Multiphoton threshold of the nonlinear Breit–Wheeler process

A photon of four-momentum k′ that crosses a light wave of wave four-vector k can turn into an electron and a positron by taking up n quanta of the wave. This section derives the least n for which the process is allowed, including its dependence on the intensity, and shows that in a weak wave this number fixes the power of the amplitude with which the rate grows.

1. Premises and conventions

Units with ħ = c = 1 and Heaviside–Lorentz charges are used, so that e² = 4πα. The electron has mass m and charge −e. The metric has signature (+, −, −, −), and the Dirac matrices obey ½(γ^μγ^ν + γ^νγ^μ) = g^μν. The derivation rests on three premises.

(a) The laser light is a prescribed classical plane wave in vacuum, monochromatic and of unlimited extent and duration. Its potential A has zero mean and is a function of the phase φ = k·x, with k² = 0 and frequency k⁰ = ω > 0. Its coupling to the electron field is kept to all orders.

(b) The incoming photon is unpolarised, with k′² = 0 and energy ω′. Its coupling is taken in first order. Radiative corrections and the interaction of the electron with the positron are left out.

(c) The two directions of propagation enclose an angle θ > 0, so that the invariant κ = k·k′ = ωω′(1 − cos θ) is positive.

Because κ > 0, any four-vector can be split uniquely into a multiple of k, a multiple of k′ and a transverse part orthogonal to both. The transverse vectors form a spacelike plane. In the Lorenz gauge k·A = 0, so A has no part along k′. A part along k is the gradient of a function of φ and is removed by a gauge transformation. Thus A may be taken transverse.

Define the dimensionless potential a = −eA/m. With a suitable choice of two orthonormal transverse axes and of the origin of φ, its components are

a⊥ = a₀(cos φ, ρ sin φ),  0 ≤ ρ ≤ 1.  (1)

Here ρ = 0 is linear and ρ = 1 circular polarisation. Products of two-component transverse vectors are Euclidean, and the symbol a² is reserved for the positive quantity a⊥² = −a·a. Angle brackets denote the average over one period of φ, so that

⟨a²⟩ = a₀²(1 + ρ²)/2.  (2)

In a frame where the beams meet head-on, A is purely spatial, and the electric field −∂A/∂t has the peak value mωa₀/e.

2. The electron in the wave

The Dirac equation in the wave is

(iγ·∂ − mγ·a − m)Ψ = 0.  (3)

Let p be a free momentum, with p² = m² and p⁰ > 0, and let U be a free spinor with (γ·p − m)U = 0 and ½ŪU = m. Since k·p > 0, one can form the Volkov function

Ψ_p = D_p U exp(−iS_p),  (4)

D_p = 1 + m(γ·k)(γ·a)/(2k·p),

S_p = p·x + ∫F_p dφ,  F_p = m(2p·a + ma²)/(2k·p).

To verify that it solves (3), note that iγ·∂ acting on D_p produces the factor (γ·k)(γ·k) = k² = 0. Acting on the exponential it produces γ·(p + F_p k). Equation (3) therefore reduces to (γ·K_p − m)D_p U = 0, with the kinetic momentum

K_p = p − ma + F_p k,  K_p² = m² − m(2p·a + ma²) + 2(k·p)F_p = m².  (5)

The anticommutation rule, together with k·a = 0, gives

(γ·p)(γ·k)(γ·a) = 2(k·p)γ·a − 2(p·a)γ·k + (γ·k)(γ·a)(γ·p),

(γ·a)(γ·k)(γ·a) = a² γ·k.

When these are inserted in the product (γ·K_p)D_p, the terms in γ·a cancel, and the terms in γ·k cancel by the definition of F_p. What remains is

(γ·K_p)D_p = D_p(γ·p).  (6)

Applied to U, this proves that (4) solves (3). The square of (γ·k)(γ·a) vanishes, and reversing the order of its two factors changes its sign. Hence the Dirac adjoint γ⁰D_p†γ⁰ equals the inverse D_p⁻¹.

The function F_p has the mean value m²⟨a²⟩/(2k·p). This mean contributes to S_p a term proportional to φ = k·x, which can be combined with p·x. Then S_p is q·x plus a periodic function of φ, where

q = p + m²⟨a²⟩ k/(2k·p)  (7)

is called the quasi-momentum. By (5) it is also the mean kinetic momentum, q = ⟨K_p⟩. Squaring (7) and using k² = 0 gives

q² = m∗²,  m∗² = m²(1 + ⟨a²⟩).  (8)

The quantity m∗ is the effective mass. Since k·q = k·p, equation (7) can be solved for p, and it maps the forward mass shell of m one-to-one onto that of m∗.

Identity (6) is algebraic and remains true when p is replaced by −p. The solution that describes a positron of momentum p is therefore Ψ₋ₚ = D₋ₚV exp(−iS₋ₚ), where (γ·p + m)V = 0. Its phase S₋ₚ is −q·x plus a periodic function, with the same q as in (7), and its kinetic momentum is −K₋ₚ. The positron thus has the same effective mass as the electron.

3. The amplitude as a sum over harmonics

Let the electron have the momentum p₁ and the positron the momentum p₂. Write Ψ₁, D₁, K₁ for the quantities belonging to p₁, write Ψ₂, D₂ for those belonging to −p₂, and let K₂ be the kinetic momentum of the positron. As polarisation vectors ε of the photon take two real orthonormal transverse vectors; they satisfy ε·k′ = ε·k = 0. By premise (b) the amplitude is, up to a constant phase,

𝒜 = e ∫d⁴x Ψ̄₁(γ·ε)Ψ₂ exp(−ik′·x)
 = e ∫d⁴x M exp(iΦ) exp[i(q₁ + q₂ − k′)·x].  (9)

Here Φ(φ) is the periodic part of the difference of the two Volkov phases, chosen with zero mean, and

M = Ū D₁⁻¹(γ·ε)D₂ V.  (10)

Both M and Φ have period 2π in φ, so their product has a Fourier series:

M exp(iΦ) = Σₙ Mₙ exp(−inφ),  Mₙ = ⟨M exp(inφ + iΦ)⟩.  (11)

With φ = k·x, each term of the series can be integrated over x:

𝒜 = e Σₙ (2π)⁴ δ⁴(q₁ + q₂ − k′ − nk) Mₙ.  (12)

The process thus splits into channels labelled by an integer n, each with its own conservation law

k′ + nk = q₁ + q₂.  (13)

In channel n the wave supplies the four-momentum nk, which is the meaning of the statement that n laser photons are absorbed. The momenta that appear in (13) are the quasi-momenta, so the mass that governs the kinematics is m∗.

4. The threshold

Square (13). The left side gives 2nκ, because k and k′ are null vectors. The right side gives 2m∗² + 2q₁·q₂. In the rest frame of q₁ the scalar product is m∗q₂⁰, which is at least m∗². Therefore

2n k·k′ ≥ 4m∗²,  (14)

or equivalently

n ≥ n_th = 2m²(1 + ⟨a²⟩)/(k·k′) = n₀(1 + ⟨a²⟩),  n₀ = 2m²/κ.  (15)

All channels with n ≤ 0 are excluded. In particular the photon cannot produce a pair without taking momentum from the wave.

Conversely, let n > n_th. Then k′ + nk is timelike and has a rest frame, in which its energy √(2nκ) exceeds 2m∗. Equation (13) is solved there by two opposite quasi-momenta of any direction, each with energy m∗√uₙ and speed βₙ, where

uₙ = n/n_th,  βₙ² = 1 − 1/uₙ = 1 − n_th/n.  (16)

At n = n_th the speed is zero, and the phase space, which is proportional to βₙ, vanishes. The lowest open channel is thus

n_min = ⌊n_th⌋ + 1,  (17)

with ⌊ ⌋ denoting the integer part.

Three consequences follow from (15). At given frequencies the threshold is lowest for a head-on collision, where κ = 2ωω′ and n₀ = m²/(ωω′). At given a₀ the intensity-dependent part of n_th is twice as large for circular as for linear polarisation, by (2). Finally, raising the intensity closes the channels one after another: a channel with n > n₀ is open as long as

⟨a²⟩ < n/n₀ − 1.  (18)

5. The rate of an open channel

Kinematic variables. Define the fractions r₁ = k·p₁/κ and r₂ = k·p₂/κ. Contracting (13) with k gives r₁ + r₂ = 1. The transverse part of (13) shows that the two particles have opposite transverse momenta. Call that of the electron P = |P|(cos ψ, sin ψ), and put

v = r₁ − r₂,  u = 1/(4r₁r₂) = 1/(1 − v²).  (19)

In the rest frame of k′ + nk the two photon directions are opposite. If q₁ makes the angle ϑ with the direction of k′ in that frame, then r₁ = (1 + βₙ cos ϑ)/2 and v = βₙ cos ϑ. Hence |v| ≤ βₙ and 1 ≤ u ≤ uₙ. The transverse momentum obeys P² = m∗²uₙ(βₙ² − v²), which can be written as

u(m∗² + P²) = uₙm∗² = nκ/2.  (20)

The phase. The derivative of Φ is the difference of the functions F for p₁ and for −p₂, with its mean removed. Using p₁·a = −P·a⊥, p₂·a = P·a⊥ and 1/r₁ + 1/r₂ = 4u, one finds

dΦ/dφ = 2u(m/κ)[m(a² − ⟨a²⟩) − 2P·a⊥].

For the wave (1), a² − ⟨a²⟩ = ½a₀²(1 − ρ²) cos 2φ. Integration gives

Φ = −z(cos ψ sin φ − ρ sin ψ cos φ) + ζ sin 2φ,  (21)

z = 4u m a₀|P|/κ,  ζ = u m²a₀²(1 − ρ²)/(2κ).

Eliminating |P| and κ with (20) turns the first coefficient into

z = 2n(m a₀/m∗)√w,  w = (u/uₙ)(1 − u/uₙ).  (22)

The spin sum. Regard (10) as a function M(a) of the transverse vector a, and for two such vectors a and b define

T(a, b) = ½ Σ_ε Σ_spins M(a) M(b)†,

where the dagger on a number means its complex conjugate. Three properties determine T.

First, T is affine in each argument, that is, a constant plus a linear term. The term of (10) that is quadratic in a contains (γ·k)(γ·ε)(γ·k), and this vanishes because k·ε = 0 and k² = 0.

Second, T is symmetric. The completeness relations ΣUŪ = γ·p₁ + m and ΣVV̄ = γ·p₂ − m turn it into a trace of Dirac matrices contracted with real vectors, and such a trace is real. By its definition T(b, a) is the complex conjugate of T(a, b), so the two are equal.

Third, for b = a the factors D can be absorbed. By (6), D₁(γ·p₁ + m)D₁⁻¹ = γ·K₁ + m and D₂(γ·p₂ − m)D₂⁻¹ = γ·K₂ − m. Hence

T(a, a) = ½ Σ_ε tr[(γ·K₁ + m)(γ·ε)(γ·K₂ − m)(γ·ε)]
 = Σ_ε [4(K₁·ε)(K₂·ε) + 2(K₁·K₂ + m²)].

The transverse parts of K₁ and K₂ are Π and −Π, with Π = P − m a⊥. The sum of (K₁·ε)(K₂·ε) over the two polarisations is therefore −Π². The coefficient of k′ in Kᵢ is rᵢ, and the mass shell (5) then fixes the coefficient of k as (m² + Π²)/(2rᵢκ). It follows that

K₁·K₂ + m² = ½(m² + Π²)(r₁/r₂ + r₂/r₁ + 2) = 2u(m² + Π²),

and so T(a, a) = 4[2m²u + (2u − 1)Π²].

A symmetric function that is affine in each argument is fixed by its diagonal values: with d = (a + b)/2, expansion gives ½T(a, b) = T(d, d) − ¼T(a, a) − ¼T(b, b). The result is

T(a, b) = 4[2m²u + (2u − 1) Π(a)·Π(b)].  (23)

Now insert the Fourier integral (11) for Mₙ and for its conjugate. The square |Mₙ|², summed over spins and averaged over photon polarisations, becomes

Tₙ = 4[2m²u|gₙ|² + (2u − 1)|hₙ|²],  (24)

gₙ = ⟨exp(inφ + iΦ)⟩,  hₙ = ⟨Π exp(inφ + iΦ)⟩.

Here hₙ is a complex two-component vector. Both terms in (24) are non-negative, since u ≥ 1.

Phase space. By (6), D_pU is a free spinor of momentum K_p with the same normalisation as U. The current of the state (4) is thus twice K_p, and its mean is twice q. The states are therefore normalised and counted like free states of momentum q. Different channels do not interfere, because their delta functions in (12) have no common support. The golden rule then gives for channel n the probability per unit time

Wₙ = (e²/2ω′) ∫ [d³q₁/((2π)³2q₁⁰)] [d³q₂/((2π)³2q₂⁰)] (2π)⁴δ⁴(q₁ + q₂ − k′ − nk) Tₙ.

In the rest frame of k′ + nk the invariant two-body phase space is βₙ dΩ/[8(2π)²], which equals dv dψ/[8(2π)²]. Since Tₙ is even in v,

Wₙ = (α/4ω′) ∫₀^βₙ dv ∫₀^(2π) dψ Tₙ/(2π).  (25)

The total rate W is the sum of the Wₙ over n ≥ n_min.

6. The weak-field power law

Let a₀ tend to zero at fixed κ and ρ, and put N = ⌊n₀⌋ + 1. By (18), n_min = N as soon as ⟨a²⟩ < N/n₀ − 1. This includes the case of integer n₀, in which the channel n = n₀ is closed for every a₀ > 0. The power law follows from an upper bound valid for all channels and from the positivity of the leading term of the lowest one.

Upper bound. In (22), w ≤ 1/4 and m ≤ m∗, so z ≤ na₀. By (20), um² ≤ nκ/2, so ζ ≤ na₀²/4. The integrands of gₙ and hₙ are entire functions of φ with period 2π. By Cauchy's theorem the path of integration may be moved to the line Im φ = ln(1/a₀), where a₀ < 1 is supposed.

On that line |exp(inφ)| = a₀ⁿ. The moduli of sin φ and cos φ, with any real shift of φ, are at most 1/a₀, and that of sin 2φ is at most 1/a₀². Equation (21) then gives |Φ| ≤ n + n/4, and (1) gives |Π| ≤ |P| + m√2. Since exp(5/4) < 4,

|gₙ| ≤ (4a₀)ⁿ,  |hₙ| ≤ (|P| + m√2)(4a₀)ⁿ.

Insert these in (24), and use (|P| + m√2)² ≤ 2P² + 4m² and then (20):

Tₙ/4 ≤ 2u(5m² + 2P²)(4a₀)²ⁿ ≤ 5nκ(4a₀)²ⁿ.

Since βₙ < 1, equation (25) yields

Wₙ ≤ (5ακ/ω′) n (4a₀)²ⁿ.  (26)

The sum over channels therefore converges for a₀ < 1/4, and all channels with n > N together contribute at most of order (a₀²)^(N+1).

Leading term. Expand exp(iΦ) in powers of z and ζ. Each factor z is of order a₀ and carries exp(±iφ). Each factor ζ is of order a₀² and carries exp(±2iφ). A term survives the average in gₙ if these exponentials cancel exp(inφ), and this takes at least n powers of a₀. The terms of order a₀ⁿ are those built entirely from the negative-frequency part of iΦ, which by (21) is

X exp(−iφ) − (ζ/2) exp(−2iφ),  X = (z/2)(cos ψ + iρ sin ψ).

Collecting them gives, to lowest order,

gₙ ≃ Σⱼ X^(n−2j) (−ζ/2)ʲ/[(n − 2j)! j!],  0 ≤ j ≤ n/2.  (27)

The vector hₙ also starts at order a₀ⁿ, because the term −m a⊥ in Π supplies one power of a₀ together with one factor exp(±iφ).

To see that (27) does not vanish identically, write

X = (z/4)[(1 + ρ) exp(iψ) + (1 − ρ) exp(−iψ)].

For |P| > 0 the term j = 0 contains exp(inψ) with a non-zero coefficient, and no term with j > 0 contains this harmonic. By Parseval's theorem the average of |gₙ|²/a₀²ⁿ over ψ has a positive limit. By (24) the same is true of Tₙ/a₀²ⁿ.

For n = N the speed βₙ tends to a positive value as a₀ → 0. The bound on Tₙ allows the limit to be taken under the integral (25), so the rate of this channel divided by (a₀²)^N tends to a finite positive constant. Together with (26) this proves

W ≃ const × a₀^(2n_min)  as a₀ → 0,  n_min = ⌊2m²/(k·k′)⌋ + 1,  (28)

for every polarisation ρ. The intensity is proportional to a₀², so the rate grows as the intensity to the power n_min.

7. Circular polarisation

For ρ = 1 one has m∗² = m²(1 + a₀²), ζ = 0 and Φ = −z sin(φ − ψ). A shift of φ and a rotation of the transverse axes, both by ψ, remove the azimuth from (24), so one may set ψ = 0. Bessel's integral, Jₙ(z) = ⟨exp(inφ − iz sin φ)⟩, gives gₙ = Jₙ. Writing cos φ and sin φ as exponentials gives the two components of hₙ:

|P|Jₙ − m a₀(Jₙ₊₁ + Jₙ₋₁)/2  and  −m a₀(Jₙ₊₁ − Jₙ₋₁)/(2i).

The sum of their squared moduli is

|hₙ|² = P²Jₙ² − m a₀|P|Jₙ(Jₙ₋₁ + Jₙ₊₁) + ½m²a₀²(Jₙ₋₁² + Jₙ₊₁²).

By the recurrence Jₙ₋₁ + Jₙ₊₁ = (2n/z)Jₙ and the definition of z, the middle term is −(nκ/2u)Jₙ². By (20) this equals −(m∗² + P²)Jₙ². The terms in P² cancel, leaving

|hₙ|² = −m²Jₙ² + m²a₀²(½Jₙ₋₁² + ½Jₙ₊₁² − Jₙ²).

Equations (24) and (25) now give

Wₙ = W₀ ∫₀^βₙ dv 2[Jₙ² + a₀²(2u − 1)(½Jₙ₋₁² + ½Jₙ₊₁² − Jₙ²)],  (29)

where W₀ = αm²/(2ω′) sets the scale of the rate and the Bessel functions have the argument z = 2na₀√[w/(1 + a₀²)].

Weak field. For small argument Jₙ ≃ (z/2)ⁿ/n!, and for small a₀ the argument is given by z/2 ≃ na₀√w. The terms Jₙ² and ½a₀²(2u − 1)Jₙ₋₁² are both of order a₀²ⁿ, and the others are of higher order. With nⁿ⁻¹/(n − 1)! = nⁿ/n! one obtains

Wₙ ≃ W₀Cₙa₀²ⁿ,  Cₙ = (nⁿ/n!)² ∫₀^βₙ dv wⁿ⁻¹(2u − 1 + 2w).  (30)

In Cₙ the quantities βₙ and w are taken at a₀ = 0. The constant in (28) is W₀Cₙ with n = N.

If n₀ < 1, the first channel is open. With β = β₁ and w = (1 − β²)(β² − v²)/(1 − v²)², the integral (30) is elementary:

C₁ = ½(3 − β⁴) ln[(1 + β)/(1 − β)] − β(2 − β²).

For a head-on collision the wave has the energy density (mωa₀/e)², hence the photon density m²ωa₀²/(4πα), and the relative flux is twice this density. Dividing W₁ by the flux and using ωω′ = m²/(1 − β²) gives σ = πα²(1 − β²)C₁/m². This is the Breit–Wheeler cross-section for two photons.

Closing of a channel. Let βₙ tend to zero at fixed a₀. Then u → 1 and w ≃ βₙ² − v², so z is small and the leading term of the integrand in (29) is a₀²Jₙ₋₁². The integral of (βₙ² − v²)ⁿ⁻¹ from 0 to βₙ is βₙ²ⁿ⁻¹(2n − 2)!!/(2n − 1)!!. Therefore

Wₙ ≃ W₀ (nⁿ/n!)² a₀²ⁿ (1 + a₀²)¹⁻ⁿ [(2n − 2)!!/(2n − 1)!!] βₙ²ⁿ⁻¹.  (31)

By (16), the rate of a channel goes to zero continuously, as (n − n_th)^(n−1/2), when n_th rises to n.

8. Numerical illustration

Let a photon of energy 10 GeV meet head-on a circularly polarised wave of fourth-harmonic light with wavelength 266 nm. In accordance with premise (a), the wave contains this single frequency. Its quanta have the energy 4.66 eV, and the electron rest energy is 0.5110 MeV. Equation (15) gives

n₀ = m²/(ωω′) = 5.602.

Absorption of a single quantum would require an incoming photon of more than 56.0 GeV. At the given energy the lowest open channel in a weak wave is N = 6, and by (28) the rate scales as a₀¹², the sixth power of the intensity.

By (18) this channel closes at the amplitude

a_c = √(6/n₀ − 1) = 0.266.

In SI units the field strength is E₀ = m c ω a₀/e, and the intensity of the circularly polarised wave is ε₀cE₀². The amplitude a_c therefore corresponds to 2.75 × 10¹⁸ W/cm². Above this intensity at least seven quanta are needed.

The scale of the rate is W₀ = 1.45 × 10¹⁴ s⁻¹. At a₀ = 0 the speeds in the two lowest channels are β₆ = 0.258 and β₇ = 0.447, and numerical integration of (30) gives C₆ = 4.32 × 10⁻⁴ and C₇ = 0.110. The leading terms of W₆ and W₇ are equal at

a_x = √(C₆/C₇) = 0.0627,

which is smaller than a_c. The table lists the rates of three channels, in s⁻¹, from numerical integration of (29), together with the weak-field law W₀C₆a₀¹².

a₀      n_th      n_min      W₆      W₇      W₈      W₀C₆a₀¹²
0.005      5.602      6      1.52 × 10⁻¹⁷      9.67 × 10⁻²⁰      2.43 × 10⁻²³      1.52 × 10⁻¹⁷
0.01      5.603      6      6.20 × 10⁻¹⁴      1.58 × 10⁻¹⁵      1.59 × 10⁻¹⁸      6.25 × 10⁻¹⁴
0.1      5.658      6      0.0263      0.117      0.0127      0.0625
0.3      6.106      7      0      3.04 × 10⁴      7.78 × 10⁴      3.32 × 10⁴

Between the first two rows, the logarithm of W₆ + W₇ + W₈ grows against ln a₀ with the slope 12.02, within one percent of the exponent in (28). In the third row the sixth channel is still open, but its rate has fallen to 0.42 of the weak-field law, and W₇ is 4.4 times W₆. In the last row the effective mass has raised n_th above 6, and the sixth channel is closed. For this collision the law W ≃ W₀C₆a₀¹² thus requires an amplitude small compared with a_x = 0.063, while the threshold condition (15) holds at every amplitude under premises (a) to (c).

The passage from the channel rates (29) to the weak-field law (28) can be followed in the plot, which shows W₆, W₇ and W₈ divided by W₀C₆a₀¹² against a₀ for the same circularly polarised wave and photon, with n₀ = 5.602. At small amplitude the sixth channel dominates and its ratio tends to 1, but the seventh overtakes it near a_x = 0.063 and is in turn overtaken by the eighth. The sixth channel fades well before it closes at a_c = 0.266, in keeping with the high power of β₆ in (31).

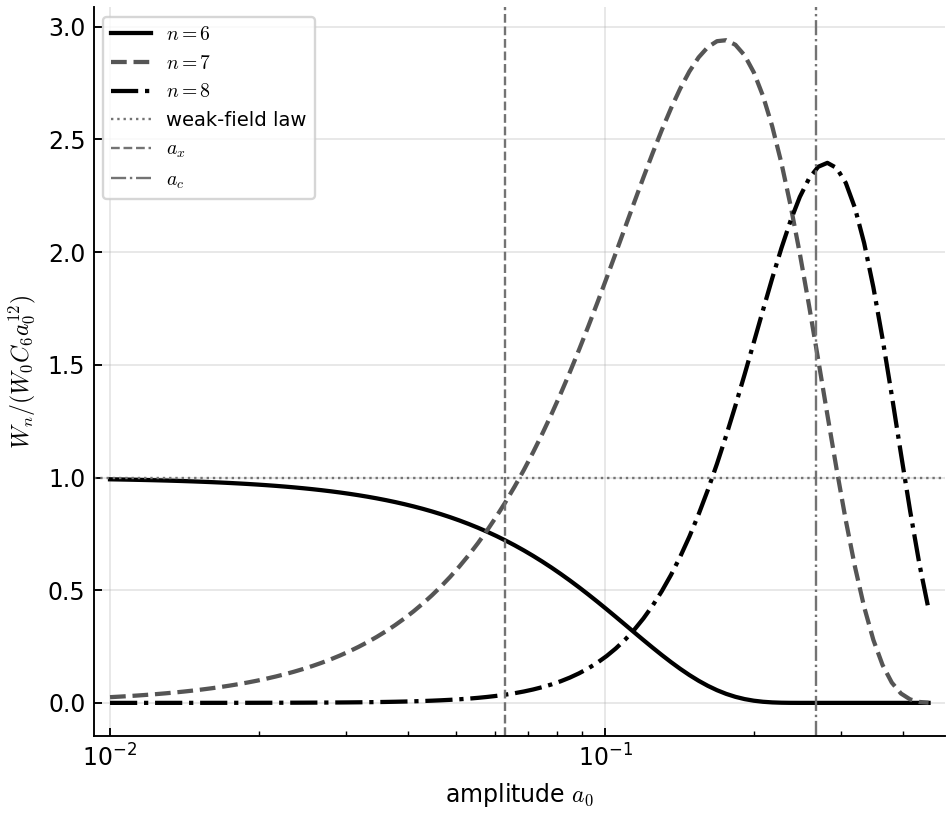

